Two reads of a memory cell, a time t apart, differ by an amount D whose variance from telegraph noise is

σ₀² = 4nL²p(1 − p)[ln(t/τ_min) + γ],  τ_min ≪ t ≪ τ_max,  (1)

with Euler's constant γ = 0.577. One assumption behind (1) is that the first read is chosen without regard to the state of the traps. A program verify breaks it, because programming stops at the first read that passes.

**On the symbols.** The threshold voltage is b + x, where b is set by the stored charge and x by the traps. A filled trap adds its amplitude a to x. The traps are independent, stationary two-state Markov processes, filled with probability p; write q = 1 − p. The capture and emission rates add up to 1/τ. Over the array the traps are Poisson distributed, n per unit ln τ in each cell, between τ_min and τ_max. Their amplitudes are independent and exponential with mean L, so ⟨a²⟩ = 2L² and ⟨a³⟩ = 6L³. Reads are instantaneous, b stays fixed between the two reads, and D = x(t) − x(0). Brackets average over cells and trap histories.

**On the logarithm.** Put h(t) = 1 − exp(−t/τ). After a time t an empty trap is found filled with probability ph(t), and a filled one empty with probability qh(t). If the trap starts filled with probability p, each change has probability pqh(t). The trap then adds zero to the mean of D and 2a²pqh(t) to its variance. Summing over traps gives σ₀² = 4nL²pqG(t), where

G(t) = ∫ h(t) dτ/τ = ln(τ_max/τ_min) + E₁(t/τ_min) − E₁(t/τ_max).

The exponential integral E₁(z) tends to zero for large z and behaves as −ln z − γ for small z, which yields (1). The assumption entered with the words "starts filled with probability p".

**On what a verify selects.** Let each program pulse raise b by a step Δ and leave the trap kinetics unchanged, with verifies a time θ apart. Let the starting values of b be independent of the traps, uniform modulo Δ, and low enough that the first verify fails. Suppose that the readings rise from each verify to the next; this premise is examined below.

Measure b from the verify level. The verify at time 0 is the last one if it passes and its predecessor failed:

b + x(0) ≥ 0 and b − Δ + x(−θ) < 0.

These conditions confine b to an interval of length Δ + W, where W = x(0) − x(−θ). Summed over the pulses, b has the uniform density 1/Δ. For any function f of the trap history, the average over verified cells is therefore

⟨f⟩ᵥ = ⟨f (1 + W/Δ)⟩.  (2)

Since ⟨W⟩ = 0, the weight is normalised. It favours histories in which the noise has just risen.

**On the two new averages.** Equation (2) calls for ⟨DW⟩ and ⟨D²W⟩. Each trap's shares of D and W have zero mean, so cross terms between traps vanish in both. For one trap, two histories at the times −θ, 0 and t contribute:

- Empty, filled, empty: probability pq²h(θ)h(t), with W = a and D = −a.
- Filled, empty, filled: probability p²qh(θ)h(t), with W = −a and D = a.

The trap adds −a²pqh(θ)h(t) to ⟨DW⟩ and a³pq(q − p)h(θ)h(t) to ⟨D²W⟩. Because h(θ)h(t) = h(θ) + h(t) − h(t + θ), the sum over time constants is governed by

J = ∫ h(θ)h(t) dτ/τ = G(θ) + G(t) − G(t + θ).

The mean and variance of D over verified cells are

μ = −2nL²pqJ/Δ,  (3)

σ² = 4nL²pq[G(t) + κ] − μ², with κ = (3L/2Δ)(1 − 2p)J.  (4)

The first correction to the variance is κ, of first order in L/Δ; μ² is of second order.

**On the signs.** The mean is negative because the selected upward fluctuation relaxes. The selection puts extra traps into the filled state, which is found changed with probability qh(t) instead of ph(t). Hence κ is positive for p < 1/2, zero for p = 1/2 and negative for p > 1/2.

**On the waiting time.** Since dG/dt < 1/t, J lies within θ/t of G(θ). For τ_min ≪ θ ≪ t ≪ τ_max this gives

J ≈ ln(θ/τ_min) + γ.

In this range μ and κ are independent of t. The verify shifts the line of variance against ln t and leaves its slope unchanged.

**On the rising readings.** Exponential amplitudes allow W ≤ −Δ, and (2) to (4) leave out the effect of such reversals. Between two verifies, the numbers of traps that have filled and emptied are independent Poisson variables, each of mean m = npqG(θ). With ⟨exp(−a/2L)⟩ = 2/3 and ⟨exp(a/2L)⟩ = 2, it follows that ⟨exp(−W/2L)⟩ = exp(2m/3). Markov's inequality bounds the probability of a reversal at a given step:

P(W ≤ −Δ) ≤ exp(2m/3 − Δ/2L).  (5)

At fixed m this bound falls faster than any power of L/Δ.

**On the size after one hour.** Take t = 3600 s and a model cell with the assumed values n = 0.2, L = 20 mV, p = 0.2, τ_min = 10⁻⁶ s, τ_max = 10⁸ s, Δ = 400 mV and θ = 10⁻⁴ s. The bound (5) is 5.1 × 10⁻⁵ per step.

Here G(t) = 22.6, J = 5.18 and κ = 0.233. Equation (1) gives a variance of 1156 mV². The first correction adds 11.9 mV², or 1.03 %, as much as lengthening the wait in (1) by a factor 1.26. The mean moves from zero to −0.332 mV, and μ² removes 0.110 mV² from the variance. The standard deviation between verify and read in this model thus rises from 34.00 mV to 34.18 mV.

A change of sign close to p = 1/2 separates mostly empty traps, for which the verify widens the distribution of D, from mostly filled traps, for which it narrows it. The curves show σ² − σ₀² from (4) against p for Δ = 400 mV and for steps two and four times as large, with t = 3600 s and the other values of the model cell held fixed. The change falls nearly as 1/Δ, and the assumed p = 0.2 lies close to its maximum.

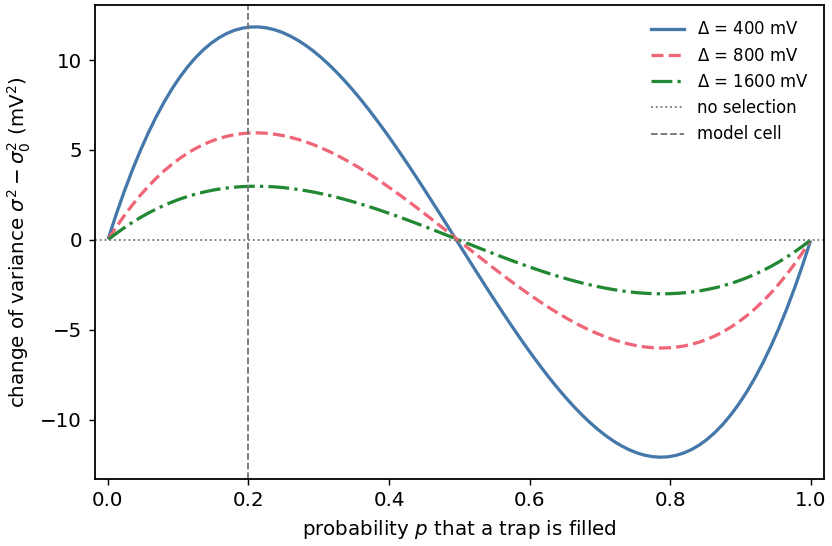

